\section*{Two delays of a clock root buffer: what are $\tau$ and $p$, and what does the fifth inverter cost?}

\subsection*{Question}

I am sizing an inverter chain as a clock root buffer. The load capacitance is $F=200$ times the input capacitance of the first inverter. Four stages give one clock polarity, and I need the other, so I added a fifth. Both versions drive the same load, present the same input capacitance and are sized for least delay at their own stage number. Their delays are

\begin{equation}
T_4=79.4\ \text{ps},\qquad T_5=81.7\ \text{ps}.
\end{equation}

These values are made for the exercise and rounded to the nearest $0.1$ ps. A delay here is the time between the half-supply crossings at input and output, averaged over both edges.

Can I get the delay unit $\tau$ and the parasitic delay $p$ of the inverter from these two numbers? How far can rounding shift them? And how much slower is the five-stage chain than a chain with the optimum stage number?

\subsection*{Answer}

Yes. Two delays fix the two parameters, because the delay per stage is linear in $\tau$ and $\tau p$. The penalty for the surplus stage then follows from $p$ alone.

\textbf{The model.} Let $h_i$ be the capacitance driven by stage $i$ divided by that stage's input capacitance. Take its delay as $\tau(h_i+p)$, with the same $\tau>0$ and $p\ge 0$ for every inverter. There are no branches and no wire capacitance between stages, so the product of all $h_i$ is $F$. At a fixed product, the inequality of arithmetic and geometric means makes the sum of the $h_i$ least when they are equal. Hence

\begin{equation}
T_N=N\tau\,(f_N+p),\qquad f_N=F^{1/N}.
\label{eq:model}
\end{equation}

For the two chains, $f_4=3.761$ and $f_5=2.885$.

\textbf{Inverting the data.} Write $t_N=T_N/N$ for the mean delay per stage. Equation (\ref{eq:model}) gives $t_4=\tau(f_4+p)$ and $t_5=\tau(f_5+p)$. Subtracting them removes $p$:

\begin{equation}
\tau=\frac{t_4-t_5}{f_4-f_5}.
\label{eq:tau}
\end{equation}

The combination $f_4t_5-f_5t_4$ equals $\tau p(f_4-f_5)$. Dividing it by $t_4-t_5=\tau(f_4-f_5)$ leaves

\begin{equation}
p=\frac{f_4t_5-f_5t_4}{t_4-t_5}.
\label{eq:p}
\end{equation}

With $t_4=19.85$ ps and $t_5=16.34$ ps, the results are $\tau=4.01$ ps and $p=1.19$.

\textbf{How rounding carries through.} Each delay may be off by up to $\delta=0.05$ ps, in either direction. Since $\tau$ is linear in the delays, its largest error is

\begin{equation}
|\delta\tau|_{\max}=\frac{\delta}{f_4-f_5}\left(\frac14+\frac15\right)=0.026\ \text{ps}.
\end{equation}

For $p$, differentiate equation (\ref{eq:p}), remembering that $t_4=T_4/4$ and $t_5=T_5/5$:

\begin{equation}
\frac{\partial p}{\partial T_4}=-\frac{(f_4-f_5)\,t_5}{4(t_4-t_5)^2},\qquad
\frac{\partial p}{\partial T_5}=\frac{(f_4-f_5)\,t_4}{5(t_4-t_5)^2}.
\label{eq:sens}
\end{equation}

The signs are opposite, so the worst case has one delay too high and the other too low. Adding the magnitudes and using $t_5/4=T_5/20$ and $t_4/5=T_4/20$ gives, to first order,

\begin{equation}
|\delta p|_{\max}=\frac{(f_4-f_5)(T_4+T_5)}{20\,(t_4-t_5)^2}\,\delta=0.029.
\end{equation}

The square of the difference $t_4-t_5$ in the denominator amplifies the error. A relative error of $0.063\,\%$ in $T_4$, with the same absolute error of opposite sign in $T_5$, becomes $2.4\,\%$ in $p$.

You can also get the bounds without linearising. Throughout the rounding intervals $t_4>t_5$, so the signs in equation (\ref{eq:sens}) hold there and the extremes of $p$ lie at two corners. Inserting $(T_4+\delta,\,T_5-\delta)$ and $(T_4-\delta,\,T_5+\delta)$ into equation (\ref{eq:p}) gives

\begin{equation}
1.160\le p\le 1.218.
\end{equation}

A common scale error behaves differently. If both delays are multiplied by $1+\varepsilon$, then $\tau$ is multiplied by $1+\varepsilon$, while $p$ stays the same because the factor cancels in equation (\ref{eq:p}).

\textbf{Is the fifth stage really surplus?} Equation (\ref{eq:model}) gives $T_4<T_5$ when $p>4f_4-5f_5=0.62$, and $T_4<T_3$ when $p<3f_3-4f_4=2.50$. The whole interval for $p$ lies between these limits. Treated as a function of real $N$, the delay is convex:

\begin{equation}
\frac{d^2T_N}{dN^2}=\tau F^{1/N}\frac{(\ln F)^2}{N^3}>0.
\end{equation}

Four is therefore the best whole number of stages, and your chain has one more.

\textbf{The optimum as a reference.} For a penalty formula, let $N$ be real and call the minimising value $\hat N$. Let $\rho=F^{1/\hat N}$ be the optimum stage effort. Setting $dT_N/dN=0$ gives

\begin{equation}
\rho(\ln\rho-1)=p,\qquad \hat N=\frac{\ln F}{\ln\rho}.
\label{eq:rho}
\end{equation}

The inferred $p$ leads to $\rho=3.74$ and $\hat N=4.02$. A chain with $N=s\hat N$ stages has $F^{1/N}=\rho^{1/s}$, so its delay relative to the minimum is

\begin{equation}
P=\frac{s\,(\rho^{1/s}+p)}{\rho+p}.
\label{eq:penalty}
\end{equation}

Your five stages correspond to $s=5/\hat N=1.244$, which gives $P=1.0290$. The chain is $2.9\,\%$ slower than the continuous optimum.

Near $s=1$ the first derivative of $P$ vanishes. The second is $\rho(\ln\rho)^2/(\rho+p)$, which equals $\ln\rho$ because equation (\ref{eq:rho}) makes $\rho+p=\rho\ln\rho$. Thus

\begin{equation}
P= 1+\frac{\ln\rho}{2}(s-1)^2+O\big((s-1)^3\big).
\end{equation}

For $p=0$ one has $\rho=e$, and the full formula becomes $P=s\,e^{1/s-1}$, with leading terms $1+(s-1)^2/2$. At your value of $s$ that zero-parasitic formula would give $1.0224$, which understates the penalty. The quadratic form with the inferred $\rho$ gives $1.0392$, which overstates it. Use equation (\ref{eq:penalty}) here.

$s=N/\hat N$ is varied in the plot of the relative delay $P$, with $p$ held at the inferred 1.19 for the full formula and the quadratic form, and at zero for the third curve. All three touch at $s=1$, and away from it the zero-parasitic curve stays below the full one. The quadratic form is too low for $s<1$ and too high for $s>1$, where the vertical line marks your five stages.

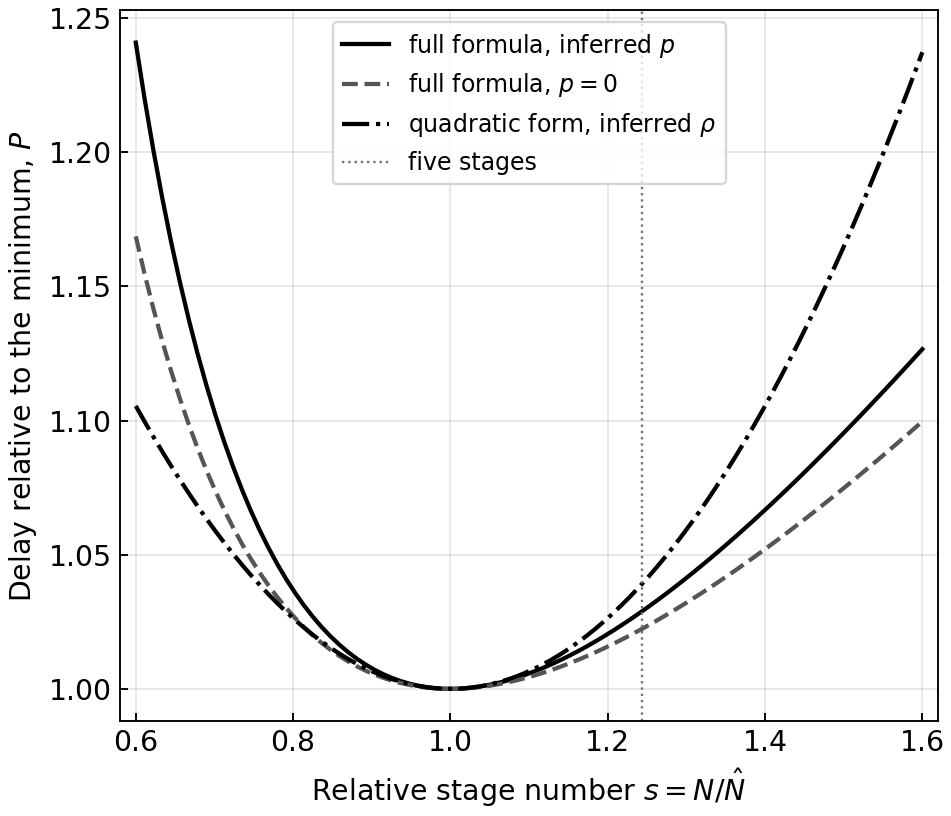

\textbf{The error of the penalty.} Keep $N=5$ and $F$ fixed and let $p$ vary. The minimum delay in units of $\tau$ is $\hat D=\hat N(\rho+p)$. Its derivative with respect to $p$ is $\hat N$, because the change of $\hat N$ itself contributes nothing at a minimum. Since $P=5(f_5+p)/\hat D$,

\begin{equation}
\frac{dP}{dp}=\frac{5-P\hat N}{\hat D}=\frac{s-P}{\rho+p}.
\end{equation}

For $s>1$, equation (\ref{eq:penalty}) gives $P<s$, as $\rho^{1/s}<\rho$. So $P$ rises with $p$, at a rate of $0.044$ here. The condition $s>1$ holds over the whole interval for $p$, and the ends of that interval give

\begin{equation}
1.0277\le P\le 1.0302.
\end{equation}

\textbf{Result.} Within this model, your data give

\begin{equation}
\tau=4.01\pm0.03\ \text{ps},\qquad
p=1.19\pm0.03,\qquad
P=1.029\pm0.001,
\end{equation}

where the ranges are first-order rounding bounds. The small slope $dP/dp$ is why the penalty is known more closely than the parasitic delay from which it was calculated.